Trap-filling wave in a storage nitride

Student: Holes enter a silicon-rich nitride film during an erase pulse and fall into traps. You claim a closed formula for the filled fraction at every depth and time. I see two coupled unknowns, the trapped charge and the current, and a product of the two in the capture rate. What makes that solvable?

Lecturer: The premises do, so let us fix them first. Depth x is measured from the injecting face, where the tunnel oxide meets the nitride, and the film occupies 0 ≤ x ≤ d. Everything depends on x and time t alone. The elementary charge is q > 0, and current counts as positive when holes move toward larger x.

Premise 1. Holes are the single mobile carrier. No stored electrons are present, so there is no recombination.

Premise 2. The hole traps have uniform density N, each holds at most one hole, and all are empty at t = 0. The filled fraction is f(x,t), so the trapped density is N f.

Premise 3. An empty trap captures at the rate s Γ, where Γ(x,t) is the hole flux, in holes per area and time. The coefficient s is an area, constant in depth and time.

Premise 4. Capture is irreversible: a filled trap stays filled.

Premise 5. Free holes are negligible in the count of stored holes. A hole that has entered a layer and has not left it is therefore counted as trapped there.

Premise 6. Holes that reach x = d leave the film, and none come back.

Student: Premise 3 looks odd to me. A trap sees a density of free holes p, not a flux. I would write the capture rate as c p, with a capture coefficient c.

Lecturer: Write it that way, and let the holes move by drift with velocity v, diffusion being left out. Then Γ = v p, so c p = (c/v) Γ. This is premise 3 with s = c/v. The units agree: c is a volume per time, v is a length per time, and their ratio is an area.

Student: Then s is constant if c/v is constant. But the trapped holes change the electric field by Gauss's law, and the field sets v.

Lecturer: That is what premise 3 rules out. It holds if neither c nor v changes over the range of fields in the film, or if both change in the same proportion. If c/v did follow the field, s would depend on the charge already stored, and the time integration that comes next would not give a simple exponential. The formula belongs to constant s.

Student: Fine. Write the equations.

Lecturer: A fraction 1 − f of the traps is empty, and each empty trap fills at the rate s Γ. Hence

(1)  ∂f/∂t = s Γ (1 − f).

For the second equation, count holes. Let Φ(x,t) be the number of holes per area that have crossed the plane at depth x up to time t:

(2)  Φ(x,t) = ∫₀ᵗ Γ(x,t′) dt′.

At the injecting face this number is fixed by the injected charge per area Q(t), the time integral of the injected current density J(0,t):

(3)  Φ(0,t) = Q(t)/q.

Holes that crossed the plane at 0 but not the plane at x are trapped between the two planes, by premises 4 and 5. So

(4)  Φ(0,t) − Φ(x,t) = N ∫₀ˣ f(x′,t) dx′.

Student: You have added a third unknown, Φ. That is the wrong direction.

Lecturer: It replaces the other two. At a fixed depth, (1) is a linear equation in time for the empty fraction 1 − f:

∂(1 − f)/∂t = −s Γ (1 − f).

The empty fraction starts at 1 by premise 2. The solution of a linear first-order equation with a given start is unique, and here it is the exponential of −s times the time integral of Γ. That integral is Φ, so

(5)  1 − f = exp(−s Φ).

The flux may vary in time in any integrable way. The state of a trap depends on how many holes have passed it, and their timing drops out.

Student: So f is known once Φ is known. You still need Φ at each depth.

Lecturer: Equation (4) supplies it. Since f lies between 0 and 1, the right side of (4) is continuous in x, and so is Φ. By (5), f is then continuous in x too. The integral in (4) can therefore be differentiated with respect to x:

∂Φ/∂x = −N f.

Insert (5):

(6)  ∂Φ/∂x = −N [1 − exp(−s Φ)].

Time enters (6) as a label. At each instant it is an ordinary differential equation in depth, with the starting value Q/q at x = 0.

Student: It is nonlinear, though.

Lecturer: A change of variable makes it linear. Put u = exp(s Φ). The chain rule gives

∂u/∂x = s u ∂Φ/∂x = −s N u (1 − 1/u) = −s N (u − 1).

So u − 1 obeys a linear equation with a constant coefficient and decays exponentially with depth. Write A = exp(s Q/q), which is the value of u at x = 0. Then

(7)  u = 1 + (A − 1) exp(−s N x).

By (5), f = 1 − 1/u = (u − 1)/u. Put (7) into this and multiply numerator and denominator by exp(s N x):

(8)  f(x,t) = [exp(s Q/q) − 1] / [exp(s Q/q) + exp(s N x) − 1].

This is the closed solution. Time appears in it through Q(t).

Student: An erase current does not have to be steady. If it falls during the pulse, is (8) still right?

Lecturer: Yes, under the same premises. No step used a steady current. Two pulses of different shape that inject the same Q leave the same profile.

Student: I want to see it put back into the equations. You integrated, differentiated and changed variables, and a factor could have slipped.

Lecturer: For that we need the flux. From (7), Φ = (1/s) ln u. Let Γ₀ = J(0,t)/q be the injected flux. Since dQ/dt = q Γ₀, we have dA/dt = s Γ₀ A. Differentiating Φ in time at fixed x gives

(9)  Γ(x,t) = Γ₀ A / [A + exp(s N x) − 1].

Call the denominator D. Then f = (A − 1)/D and 1 − f = exp(s N x)/D. The derivative of f with respect to A is

[D − (A − 1)]/D² = exp(s N x)/D².

Multiply by dA/dt:

∂f/∂t = s Γ₀ A exp(s N x)/D² = s (Γ₀ A/D) [exp(s N x)/D] = s Γ (1 − f).

That is (1). For the balance, differentiate (9) with respect to x:

∂Γ/∂x = −s N Γ₀ A exp(s N x)/D² = −N ∂f/∂t.

The flux lost in a layer equals the rate of trapping there. At t = 0 we have Q = 0 and A = 1, so f = 0, as premise 2 demands. At x = 0, (9) gives Γ = Γ₀.

Student: The film ends at d. Where does d enter (8)?

Lecturer: It does not. Equation (6) is integrated from the injecting face inward, so the state at depth x depends on the traps between 0 and x. By premise 6 nothing travels back from the far face. The thickness decides how many holes get through. Their number per area is Φ at x = d:

(10)  Φ(d,t) = (1/s) ln[1 + (A − 1) exp(−s N d)].

The trapped number per area is Q/q − Φ(d,t), by (4).

Student: You call this a wave. Equation (8) at small Q does not look like one to me.

Lecturer: At small Q it is not a front. As s Q/q tends to zero, A − 1 tends to s Q/q and the denominator of (8) tends to exp(s N x). So

f ≈ (s Q/q) exp(−s N x).

Early holes leave an exponential profile with decay length 1/(s N), fixed in place and growing in height. The height cannot grow beyond 1, and that produces the front.

Student: Show me the front, then.

Lecturer: Divide numerator and denominator of (8) by A − 1, for Q > 0, and define x_h by exp(s N x_h) = A − 1. Then

(11)  f = 1 / {1 + exp[s N (x − x_h)]},

(12)  x_h = (1/(s N)) ln[exp(s Q/q) − 1].

This is a step of fixed shape, centred at x_h, where half the traps are filled. As Q increases, x_h increases and the shape slides along x without changing.

Student: At small Q the logarithm in (12) is negative. A front outside the film?

Lecturer: For A < 2, x_h is negative. The film then contains the part of the step beyond its centre, and this part tends to the exponential profile we just found as s Q/q tends to zero. The half-filled point enters the film when A = 2, that is, when s Q/q = ln 2.

Student: And where does the distance Q/(q N) come from?

Lecturer: Take the factor A out of the logarithm in (12):

(13)  x_h = Q/(q N) + (1/(s N)) ln[1 − exp(−s Q/q)].

The last term tends to zero as s Q/q grows. To see the whole profile, measure depth from the point Q/(q N) by setting y = x − Q/(q N). Then exp(s N x) = A exp(s N y), and (8) becomes

f = (1 − 1/A) / [1 − 1/A + exp(s N y)].

Hold y fixed and let Q grow, in a film thick enough to contain the point. Since 1/A tends to zero,

(14)  f → 1 / [1 + exp(s N y)].

At large Q the profile is a front that has moved the distance Q/(q N). Large means exp(s Q/q) ≫ 1.

Student: A front should be sharp. Yours has a width that never shrinks.

Lecturer: Its width is constant, and the distance travelled grows. By (11), f = 3/4 where exp[s N (x − x_h)] = 1/3, and f = 1/4 where the same exponential equals 3. The two points lie apart by

(15)  w = 2 ln 3/(s N).

Divided by Q/(q N), this is 2 ln 3/(s Q/q), which tends to zero as Q grows. On the scale of the distance travelled, the profile approaches a step from 1 to 0.

Student: Here is my objection to (13). Counting charge, Q/q holes fill a depth Q/(q N) completely. The logarithm is negative, so your half-filled point lies short of that depth. Where did the missing holes go?

Lecturer: None are missing. They sit in the tail. Let the nitride extend to large x, so that no holes escape. Integrating (11) from 0 to infinity gives

∫₀^∞ f dx = (1/(s N)) ln[1 + exp(s N x_h)] = (1/(s N)) ln A = Q/(q N).

So the count agrees with yours at every Q. Now compare the two sides of x_h. The step (11) is antisymmetric about its centre: the filled fraction at a distance beyond x_h equals the empty fraction at the same distance before it. The tail beyond x_h extends without end, while the empty part before it is cut off at x = 0. More holes lie ahead of x_h than there are vacancies behind it, and the half-filled point falls short by the amount in (13).

Student: Then the speed is not J/(q N) either.

Lecturer: Differentiate (12) in time, with dA/dt = s Γ₀ A:

(16)  dx_h/dt = (Γ₀/N) A/(A − 1) = (Γ₀/N) / [1 − exp(−s Q/q)].

The half-filled point moves faster than Γ₀/N = J(0,t)/(q N) and approaches that speed as Q grows. It starts behind and catches up.

Student: Does the current at depth x show the front too?

Lecturer: It does. Divide (9) by Γ₀ and compare with (8). Since f at x = 0 equals (A − 1)/A,

Γ(x,t)/Γ₀ = f(x,t)/f(0,t).

The fraction of the injected flux that gets to depth x equals the filled fraction there, relative to its value at the face. Behind the front the traps are full and the holes pass. Ahead of it the flux has been used up.

Student: I am still uneasy about premise 5. Free holes carry the current, and you count none of them.

Lecturer: Let us put them back, for constant v and a film without free holes at t = 0. The balance is then

∂p/∂t + ∂Γ/∂x = −N ∂f/∂t, with Γ = v p.

Use the delayed time τ = t − x/v instead of t. At fixed x, ∂/∂t equals ∂/∂τ. At fixed t, ∂/∂x becomes ∂/∂x − (1/v) ∂/∂τ. The left side turns into

∂p/∂τ + v ∂p/∂x − ∂p/∂τ = v ∂p/∂x = ∂Γ/∂x,

with the x-derivative now taken at fixed τ. What remains is ∂Γ/∂x = −N ∂f/∂τ, and (1) keeps its form with τ in place of t. No hole has arrived at depth x before τ = 0, so the traps are empty at that moment. These are the equations we solved, with t renamed. Hence

(17)  with free holes included, f is given by (8) with Q(t − x/v) in place of Q(t).

Student: So premise 5 amounts to ignoring the transit time.

Lecturer: For constant v, yes. There is a further consequence. Let injection stop at time T, and let the drift continue at v until the last free hole has crossed the film. From t = T + d/v onward, Q(t − x/v) equals the total injected charge at every depth. The profile left behind is then (8) with that total, and for a given s it does not depend on v.

Student: One more push. Suppose the trap density is not uniform.

Lecturer: Let N(x) be continuous and keep s constant. Equation (5) did not involve N. Equation (6) keeps its form with N(x), and u − 1 obeys ∂(u − 1)/∂x = −s N(x) (u − 1). The exponent s N x is replaced by s M(x), where

M(x) = ∫₀ˣ N(x′) dx′

is the number of traps per area in front of depth x. In (8), put M(x) for N x. At large Q the front stands where M(x) = Q/q, that is, where the traps passed equal the holes injected.

Student: Now give me numbers for an erase pulse.

Lecturer: Take a model film of silicon-rich nitride with thickness d = 8 nm. Its trap density N = 2 × 10¹⁹ cm⁻³ and its capture area s = 6 × 10⁻¹³ cm² are assumed values, so the results belong to this model. A hole current density of 0.001 A/cm² is injected for 0.001 s. We look at the film after the free holes have left.

The injected number of holes per area is Q/q = 6.24 × 10¹² cm⁻². This gives s Q/q = 3.74 and A = 42.3. The decay constant is s N = 1.20 nm⁻¹.

Student: Where is the front?

Lecturer: The large-Q distance is Q/(q N) = 3.12 nm. Equation (12) puts the half-filled point at x_h = 3.10 nm, short of that distance by 0.020 nm. The width (15) between three-quarter and one-quarter filling is w = 1.83 nm, and both of these points lie inside the film.

The half-filled point moves deeper into the film as the pulse gets longer, but after the shortest pulse plotted no depth is half filled yet. The curves show f from (8) against depth for five pulse lengths, with the injected current density held at 0.001 A/cm², N at 2 × 10¹⁹ cm⁻³ and s at 6 × 10⁻¹³ cm². Once the traps near the face are almost full, the falling part of the profile slides inward with its shape kept.

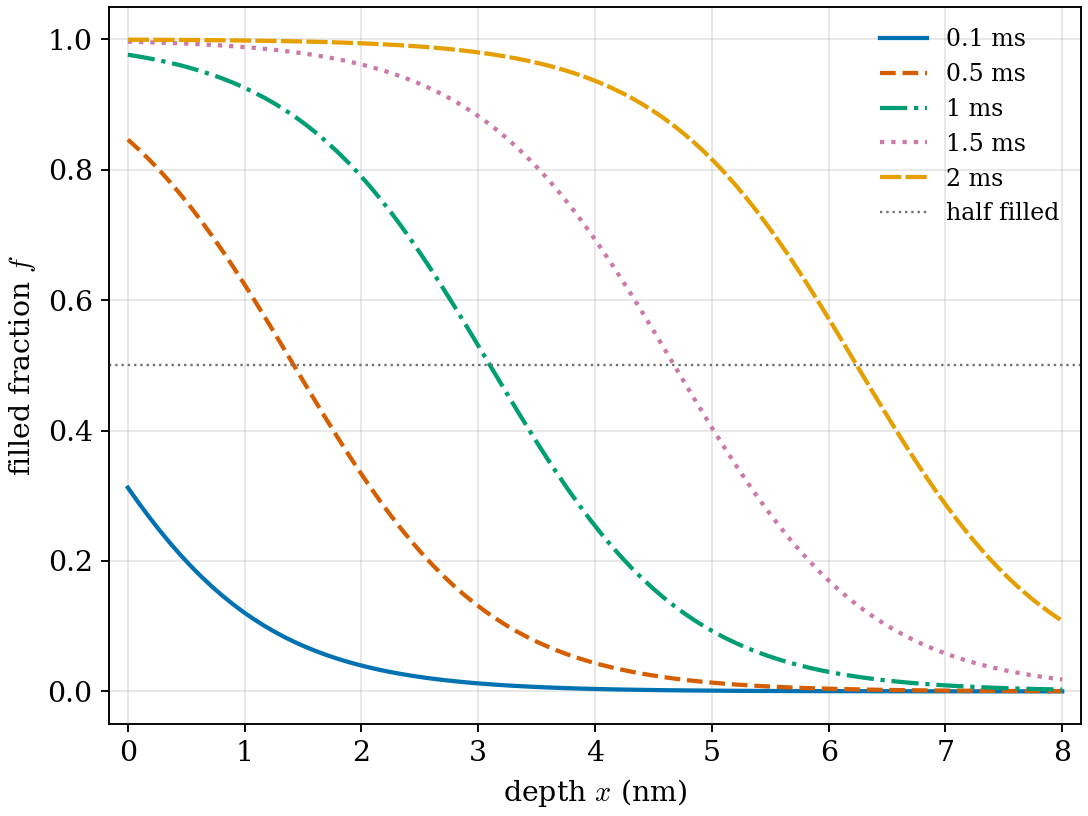

From (8), the filled fractions are:

x = 0: f = 0.976
x = 2 nm: f = 0.789
x = 4 nm: f = 0.254
x = 6 nm: f = 0.0299

Student: And the holes that got through?

Lecturer: Equation (10) gives 4.66 × 10⁹ cm⁻², which is 0.075 % of the injected holes. The remaining 6.24 × 10¹² cm⁻² are trapped, and they fill 39.0 % of all traps in the film.